## Appendix: How the best pin fin responds to oil, alloy, volume and number

### Question

A metal volume $V$ is printed as $N$ equal cylindrical pins of diameter $d$ and height $H$, cooled by oil. The diameter is chosen so that the pins carry the most heat. How do the best shape and the heat change when

- the heat transfer coefficient $h$ is doubled,
- the conductivity $k$ of the alloy is halved,
- the volume $V$ is doubled,
- the volume is split between two pins instead of one?

One quantity changes at a time. The base stays at a fixed excess temperature $\theta_b$ over the oil.

### Premises and the reference result

Conduction along each pin is steady and one-dimensional, $k$ is constant, the tip is adiabatic, and $h$ is uniform over the side and independent of $d$, $H$ and $N$. With $z$ measured from the base, the excess temperature obeys

$$\theta''=m^2\theta,\qquad m=2\sqrt{\frac{h}{kd}},\qquad \theta=\theta_b\,\frac{\cosh m(H-z)}{\cosh mH}.$$

The heat entering all bases, $-Nk(\pi d^2/4)\,\theta'(0)$, is

$$Q=\frac{\pi}{2}N\sqrt{hk}\;d^{3/2}\,\theta_b\tanh x,\qquad x=mH .$$

The fixed volume gives $H=V/(N\pi d^2/4)$, so that

$$x=\frac{8}{\pi}\,\frac VN\sqrt{\frac hk}\;d^{-5/2}.$$

Hence $d\propto x^{-2/5}$ and $Q\propto x^{-3/5}\tanh x$ when $d$ alone varies. Differentiation gives

$$\frac{d\ln Q}{d\ln x}=\frac{2x}{\sinh 2x}-\frac35 .$$

The first term falls steadily from 1 to 0 as $x$ grows from 0. The slope therefore changes sign once, from plus to minus, and the single maximum lies at

$$\sinh 2x_*=\frac{10}{3}x_*,\qquad x_*=\;$$ 0.919.

The fin efficiency, $Q$ divided by the heat of pins that are at $\theta_b$ throughout, is $\tanh x_*/x_*=$ 0.789.

### Prediction by reasoning

**Shape.** The best $x$ is a pure number, so the shape must restore it after each change. If the old diameter were kept, doubling $h$ or halving $k$ would raise $x$ by $\sqrt2$. The pin would be too slender, and the remedy is a thicker, shorter one. Doubling $V$ at the old diameter would double $x$, which again calls for a thicker pin. Splitting the volume would halve $x$, which calls for thinner pins. In these last two cases $h/k$ is unchanged, so constant $x$ requires $H\propto\sqrt d$: height and diameter rise or fall together.

**Heat.** At the maximum, a small change of $d$ leaves $Q$ unchanged to first order. The logarithmic slopes of the best heat can therefore be found at fixed $d$. There, $\tanh x$ has the slope $2x_*/\sinh2x_*=3/5$ with respect to $\ln x$. With $N$ treated as continuous, the slopes are

- for $h$: $\tfrac12+\tfrac12\cdot\tfrac35=\tfrac45$,
- for $k$: $\tfrac12-\tfrac12\cdot\tfrac35=\tfrac15$,
- for $V$: $\tfrac35$,
- for $N$: $1-\tfrac35=\tfrac25$.

Since $x_*$ is constant, the best diameter and heat are pure powers of these quantities. The slopes are thus exponents that hold for finite changes too:

$$Q_*\propto h^{4/5}k^{1/5}V^{3/5}N^{2/5}.$$

The predicted heat factors are $2^{4/5}$, $2^{-1/5}$, $2^{3/5}$ and $2^{2/5}$. The second change alone lowers the heat.

### Calculation

Solving the expression for $x$ for the diameter gives

$$d_*=\left(\frac{8}{\pi x_*}\,\frac VN\right)^{2/5}\left(\frac hk\right)^{1/5},\qquad H_*=\frac{V}{N\pi d_*^2/4}.$$

The reference is a model aluminium-alloy pin with an assumed conductivity of 150 W/(m K), in a model synthetic oil with an assumed $h$ of 1000 W/(m² K). The volume is 10 mm³, $\theta_b$ is 40 K and $N=1$. The last column keeps the reference diameter and lets the height take up the available volume.

| Case | $d_*$ (mm) | $H_*$ (mm) | $Q_*$ (W) | Change of $Q_*$ (%) | $Q$ at old diameter (W) |
|---|---|---|---|---|---|
| Reference | 1.39 | 6.63 | 0.911 | – | 0.911 |
| $h$ doubled | 1.59 | 5.02 | 1.59 | 74.1 | 1.53 |
| $k$ halved | 1.59 | 5.02 | 0.793 | -12.9 | 0.765 |
| $V$ doubled | 1.83 | 7.61 | 1.38 | 51.6 | 1.19 |
| Two pins, same total $V$ | 1.05 | 5.77 | 1.20 | 32.0 | 1.08 |

The signs and factors agree with the prediction. The percentages do not depend on the assumed $h$ and $k$, because these cancel in the ratios; the diameters, heights and watts belong to the model.

Comparing the two heat columns gives the benefit of reshaping. It is 3.7 % after doubling $h$ and the same after halving $k$, since both double $h/k$. It is 15.7 % after doubling $V$ and 11.4 % after the split. Among these four changes, added metal gains most from a new diameter: putting all of it into height leaves the pin with $x=2x_*$, the largest departure above the optimum.

How far does each change move the best diameter away from the old one? The heat $Q$ is plotted against $d$ at $\theta_b=$ 40 K for the reference pin, with $h=$ 1000 W/(m² K), $k=$ 150 W/(m K) and $V=$ 10 mm³, and for the four changes made one at a time; the vertical line marks the reference diameter. The maximum moves to the right of this line when $h$ is doubled or $k$ is halved, and farther right when $V$ is doubled, while splitting the volume moves it to the left.

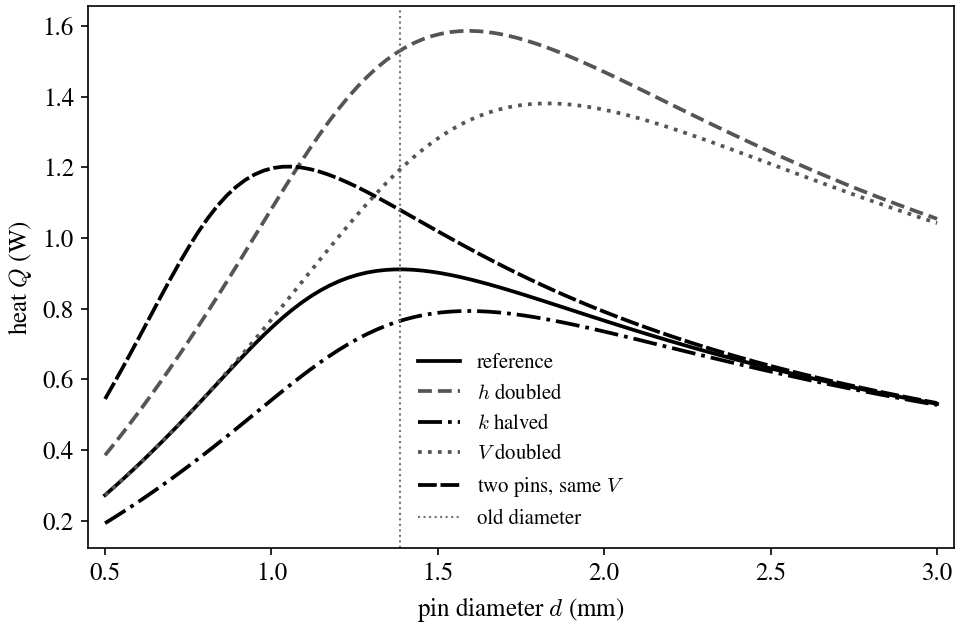

### Answer

Doubling $h$ raises the best heat by the factor $2^{4/5}$ with thicker, shorter pins. Halving $k$ requires the same new shape but lowers the heat by the factor $2^{-1/5}$. Doubling $V$ raises it by $2^{3/5}$ with a thicker, taller pin, and splitting the volume in two raises it by $2^{2/5}$ with thinner, shorter pins. The efficiency at each new optimum is unchanged.